# How the barrier-free ordering time grows with chain length

Dear colleague,

For your polystyrene–polylactide anneals, the question is how much longer a lamellar pattern needs to order when the copolymer is made longer. If ordering requires a chain to diffuse over one lamellar period $L_0$, and no segregation barrier opposes that motion, then

$$\tau\propto\chi^{1/3}N^{7/3}\ \text{(Rouse chains)},\qquad \tau\propto\chi^{1/3}N^{10/3}\ \text{(reptating chains)}.$$

Here $N$ is the number of segments in the whole diblock and $\chi$ is the interaction parameter per segment. The derivation finds the period, then the diffusion coefficient, and combines the two.

## Premises and conventions

1. The melt is incompressible, with $\rho_0$ segments per volume. The diblock is symmetric: each block has $N/2$ segments. Both blocks have the same statistical segment length $a$, so a free chain has mean-square end-to-end distance $Na^2$.
2. The lamellae are strongly segregated, $\chi N\gg1$, and the blocks are strongly stretched. The free energy per chain is taken as interfacial energy plus stretching energy. Opposing blocks meet at the middle of a domain without interpenetrating.
3. Each segment has the same friction coefficient $\zeta$. The diffusion coefficient $D$ is that of a homogeneous melt, so a block pays no energy for passing through the other block's domain.
4. The ordering time is defined as $\tau=L_0^2/D$.
5. When $N$ is varied, the quantities $T$, $a$, $\zeta$ and the entanglement length $N_e$ stay fixed. The same holds when $\chi$ is varied.

The definition in premise 4 fixes a prefactor. If you prefer the decay time of a sinusoidal concentration wave of period $L_0$, the diffusion equation gives $1/(Dq^2)$ with $q=2\pi/L_0$, which is $L_0^2/(4\pi^2D)$. The exponents are the same.

## Step 1: the interfacial tension

Let $\phi(x)$ be the volume fraction of one block across a flat interface, rising from 0 to 1. For long Gaussian chains in the ground-state approximation, the Helfand–Tagami free energy per area is

$$\frac{\gamma}{k_BT\rho_0}=\int_{-\infty}^{\infty}\left[\frac{a^2\phi'^2}{24\,\phi(1-\phi)}+\chi\,\phi(1-\phi)\right]dx .$$

The first term is the conformational cost of a composition gradient and the second is the cost of unlike contacts. Both are non-negative, and the inequality $X^2+Y^2\ge2XY$ gives

$$\frac{\gamma}{k_BT\rho_0}\ \ge\ 2a\sqrt{\frac{\chi}{24}}\int_{-\infty}^{\infty}\phi'\,dx=a\sqrt{\frac{\chi}{6}} .$$

Equality requires the two terms to be equal at each $x$, hence $\phi'=(2\sqrt{6\chi}/a)\,\phi(1-\phi)$. This equation has the solution

$$\phi(x)=\frac{1}{1+e^{-2\sqrt{6\chi}\,x/a}},$$

so the bound is reached and

$$\gamma=k_BT\rho_0\,a\sqrt{\chi/6}.$$

The interfacial width, defined as the inverse of the slope at the centre, is $w=2a/\sqrt{6\chi}$.

## Step 2: the stretching energy of one block

Consider a block of $N_b$ segments in a layer of height $h$. Its junction lies on the interface at $z=0$. Number the segments from the free end, so that $z(N_b)=0$. A Gaussian block following the path $z(n)$ has the stretching energy

$$\frac{f}{k_BT}=\frac{3}{2a^2}\int_0^{N_b}\left(\frac{dz}{dn}\right)^2dn .$$

To bound it from below, expand the path in functions that vanish at the junction:

$$z(n)=\sum_{k\ge0}c_k\cos\frac{(2k+1)\pi n}{2N_b}.$$

The cosines are mutually orthogonal, and so are the sines that appear in the derivative. Each term of $\int z'^2dn$ is therefore the matching term of $\int z^2dn$ multiplied by $[(2k+1)\pi/2N_b]^2$. The smallest of these factors belongs to $k=0$, so

$$\int_0^{N_b}z'^2\,dn\ \ge\ \left(\frac{\pi}{2N_b}\right)^2\int_0^{N_b}z^2\,dn .$$

Now average over all blocks in the layer. Incompressibility spreads the segments uniformly over $0<z<h$, where the mean of $z^2$ is $h^2/3$. The average of $\int z^2dn$ is thus $N_bh^2/3$, whatever the individual paths are. The mean energy per block obeys

$$\frac{\langle f\rangle}{k_BT}\ \ge\ \frac{3}{2a^2}\,\frac{\pi^2}{4N_b^2}\,\frac{N_bh^2}{3}=\frac{\pi^2h^2}{8N_ba^2}.$$

It remains to show that this bound can be reached. Equality needs paths with the $k=0$ term alone, $z(n)=z_0\cos(\pi n/2N_b)$, together with a distribution of free ends $z_0$ that fills the layer uniformly. Put $z_0=h\sin\theta$, with $\theta$ between 0 and $\pi/2$ and probability $\sin\theta\,d\theta$. With $\varphi=\pi n/2N_b$, the segment positions are

$$z/h=\sin\theta\cos\varphi .$$

The angle $\varphi$ is uniformly distributed because each $n$ counts equally. These are the polar and azimuthal angles of points spread evenly over one octant of a unit sphere, and $z/h$ is a Cartesian coordinate of such a point. By Archimedes' theorem on spherical zones, that coordinate is uniformly distributed between 0 and 1. The layer is filled evenly, the bound is reached, and

$$\frac{\langle f\rangle}{k_BT}=\frac{\pi^2h^2}{8N_ba^2}.$$

## Step 3: the equilibrium period

One period $L$ contains two domains, and each domain contains two opposing layers of blocks. Hence $h=L/4$, with $N_b=N/2$. The two blocks of a chain together cost

$$\frac{F_{\rm el}}{k_BT}=2\cdot\frac{\pi^2}{8}\cdot\frac{(L/4)^2}{(N/2)a^2}=\frac{\pi^2L^2}{32Na^2}.$$

A block of volume $N/(2\rho_0)$ fills a height $L/4$, so each chain occupies the interfacial area $2N/(\rho_0L)$. Multiplication by $\gamma$ gives

$$\frac{F_{\rm int}}{k_BT}=\frac{2Na}{L}\sqrt{\frac{\chi}{6}} .$$

Stretching favours a small period and the interface favours a large one. Setting the derivative of the sum to zero gives

$$\frac{\pi^2L}{16Na^2}=\frac{2Na}{L^2}\sqrt{\frac{\chi}{6}}
\quad\Longrightarrow\quad
L^3=\frac{32}{\pi^2\sqrt6}\,a^3\chi^{1/2}N^2 .$$

The second derivative of the sum is positive for all $L>0$, so this is the minimum. The equilibrium period is

$$L_0=C\,a\,\chi^{1/6}N^{2/3},\qquad C=\left(\frac{32}{\pi^2\sqrt6}\right)^{1/3},$$

with $C=$ 1.098.

Inserting $L_0$ into the stretching energy gives $F_{\rm el}/k_BT=(\pi^2C^2/32)(\chi N)^{1/3}$. Strong stretching therefore means $(\chi N)^{1/3}\gg1$. Likewise $w/L_0=(2/\sqrt6\,C)(\chi N)^{-2/3}$, so the interface becomes narrow relative to the period in the same limit.

## Step 4: diffusion of Rouse chains

In the Rouse model each segment feels a friction force, spring forces from its neighbours along the chain, and a random force $\mathbf f_i$. When the force balances of all segments are added, the spring forces cancel in pairs. The centre of mass $\mathbf R$ then obeys

$$N\zeta\,\frac{d\mathbf R}{dt}=\sum_{i=1}^{N}\mathbf f_i(t).$$

The random forces on different segments are independent. By the fluctuation–dissipation theorem, each Cartesian component has the correlation $2\zeta k_BT\,\delta(t-t')$. The sum over the chain has $N$ times this strength, so

$$\langle\Delta R_x^2\rangle=\frac{2N\zeta k_BT\,t}{(N\zeta)^2}=2\,\frac{k_BT}{N\zeta}\,t .$$

Comparison with $\langle\Delta R_x^2\rangle=2Dt$ gives

$$D_{\rm R}=\frac{k_BT}{N\zeta}.$$

## Step 5: diffusion of reptating chains

For entangled chains, $N\gg N_e$, take the tube model. The chain occupies $Z=N/N_e$ points along a tube. Successive points are separated by independent random vectors of mean square $b^2=N_ea^2$. The chain slides along the tube with the full friction $N\zeta$, so its diffusion coefficient along the contour is $D_c=k_BT/(N\zeta)$.

Represent the sliding by hops of one tube step, forward or backward with equal probability, each taking a time $t_0$. One-dimensional diffusion along the contour requires $b^2=2D_ct_0$.

In a forward hop each point moves to the position of the next one, and the leading point moves by a freshly drawn random vector. The centre of mass moves by the sum of $Z$ independent tube vectors divided by $Z$. Its mean-square displacement per hop is

$$\frac{Zb^2}{Z^2}=\frac{b^2}{Z}.$$

A backward hop gives the same mean square.

Displacements from different hops are uncorrelated. Given everything that happened before a hop, the $Z-1$ retained vectors enter with either sign equally often, and the fresh vector averages to zero. The mean squares therefore add. After a time $t$ there have been $t/t_0$ hops, and

$$6Dt=\frac{t}{t_0}\,\frac{b^2}{Z}=\frac{2D_ct}{Z}
\quad\Longrightarrow\quad
D_{\rm rep}=\frac{D_c}{3Z}=\frac{k_BT\,N_e}{3N^2\zeta}.$$

One factor $1/N$ comes from the friction of the whole chain. The other comes from the tube: a sliding step of given length shifts the centre of mass less when the tube is longer.

## Step 6: the ordering time

The squared period is $L_0^2=C^2a^2\chi^{1/3}N^{4/3}$. Division by the two diffusion coefficients gives

$$\tau_{\rm R}=\frac{C^2a^2\zeta}{k_BT}\,\chi^{1/3}N^{7/3},$$

$$\tau_{\rm rep}=\frac{3C^2a^2\zeta}{k_BT\,N_e}\,\chi^{1/3}N^{10/3}.$$

The exponents are $4/3+1=7/3$ and $4/3+2=10/3$. The factor $\chi^{1/3}$ comes from the period, because $D$ does not depend on $\chi$ under premise 3.

## What this means for a choice of polymer

**Fixed chemistry.** At constant $\chi$, a longer chain costs time twice over: the distance grows and the mobility falls.

**Fixed segregation.** If $\chi N$ is held constant, $\chi\propto1/N$ and the factor $\chi^{1/3}$ removes one third from each exponent. Then $\tau_{\rm R}\propto N^2$ and $\tau_{\rm rep}\propto N^3$.

**Fixed period.** If the pattern dictates $L_0$, solve the period law for $N=(L_0/Ca)^{3/2}\chi^{-1/4}$ and insert it into $L_0^2/D$:

$$\tau_{\rm R}=\frac{\zeta\,L_0^{7/2}}{k_BT\,(Ca)^{3/2}\chi^{1/4}},\qquad
\tau_{\rm rep}=\frac{3\zeta\,L_0^{5}}{k_BT\,N_e\,(Ca)^3\chi^{1/2}} .$$

At a given period, a larger $\chi$ shortens the barrier-free time, since a shorter chain then produces the same period. At a given $N$, a larger $\chi$ lengthens it. When you compare two polymers, state which quantity was held fixed.

**With a barrier.** Suppose that a chain must pay a free energy $c\,\chi N\,k_BT$ to cross a foreign domain, with $c$ a positive constant, and that this multiplies the reptation time by $e^{c\chi N}$. The apparent exponent at fixed $\chi$ becomes

$$\frac{\partial\ln\tau}{\partial\ln N}=\frac{10}{3}+c\,\chi N .$$

Within this extended model, a measured slope above $10/3$ gives the barrier constant $c$.

## Numerical illustration: a model copolymer under thermal anneal

Take a symmetric model diblock in the role of the polystyrene–polylactide copolymer, annealed at 443 K. Its parameters are assumed: segment length $a=$ 0.6 nm, interaction parameter $\chi=$ 0.2, entanglement length $N_e=$ 50 segments, and segmental friction $\zeta=$ 10⁻⁹ kg/s. The results belong to this model, not to a particular material.

Compare chains of 500 and 1000 segments. They contain 10 and 20 entanglement lengths, so I use the reptation formula. The last row shows the Rouse time for the same friction with the tube constraint removed.

| Quantity | Shorter chain | Longer chain |
|---|---|---|
| $N$ | 500 | 1000 |
| $\chi N$ | 100 | 200 |
| $L_0$ (nm) | 31.7 | 50.4 |
| $D_{\rm rep}$ (nm²/s) | 408 | 102 |
| $\tau_{\rm rep}$ (s) | 2.47 | 24.9 |
| $\tau_{\rm R}$ (s) | 0.0823 | 0.415 |

The interfacial width is 1.10 nm in both cases, smaller than the layer height $L_0/4$ of the shorter chain, 7.93 nm. The stretching energy per chain is 1.73 $k_BT$ for the shorter chain and 2.17 $k_BT$ for the longer one. The table thus extends the leading-order law from the limit $(\chi N)^{1/3}\gg1$ to moderate stretching.

Doubling $N$ multiplies the period by 1.59 and divides the reptation diffusion coefficient by 4. The barrier-free ordering time rises by the factor $2^{10/3}=$ 10.1. Without the tube constraint the factor would be $2^{7/3}=$ 5.04.

Chain length $N$ is varied in the figure, which shows both barrier-free ordering times of the model copolymer at 443 K, with $\chi=$ 0.2, $a=$ 0.6 nm, $N_e=$ 50 and $\zeta=$ 10⁻⁹ kg/s held fixed. On logarithmic axes the two power laws are straight lines with slopes 10/3 and 7/3. The reptation time is the longer one throughout, and its ratio to the Rouse time grows in proportion to $N$.

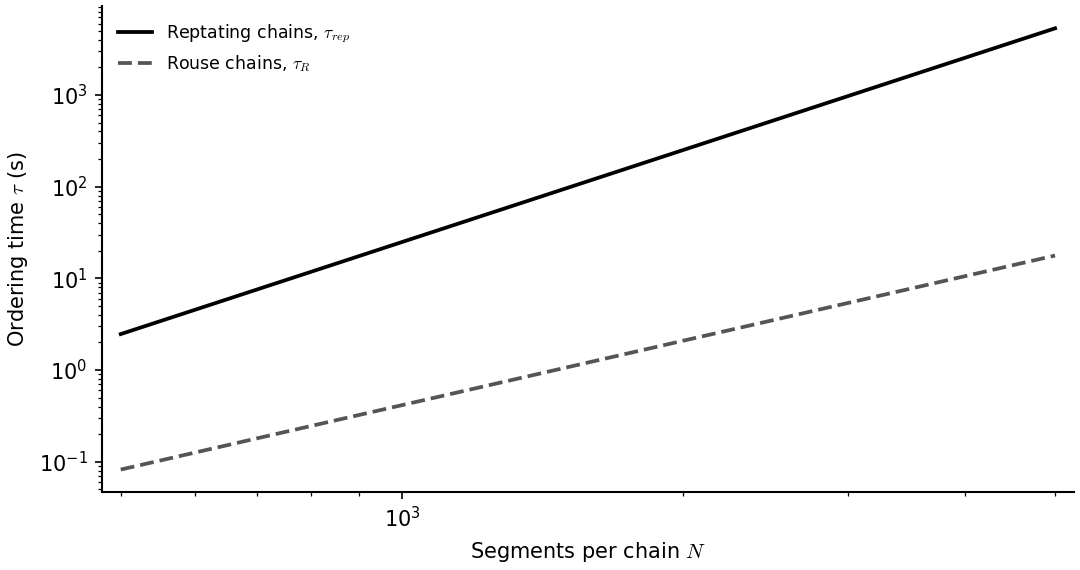

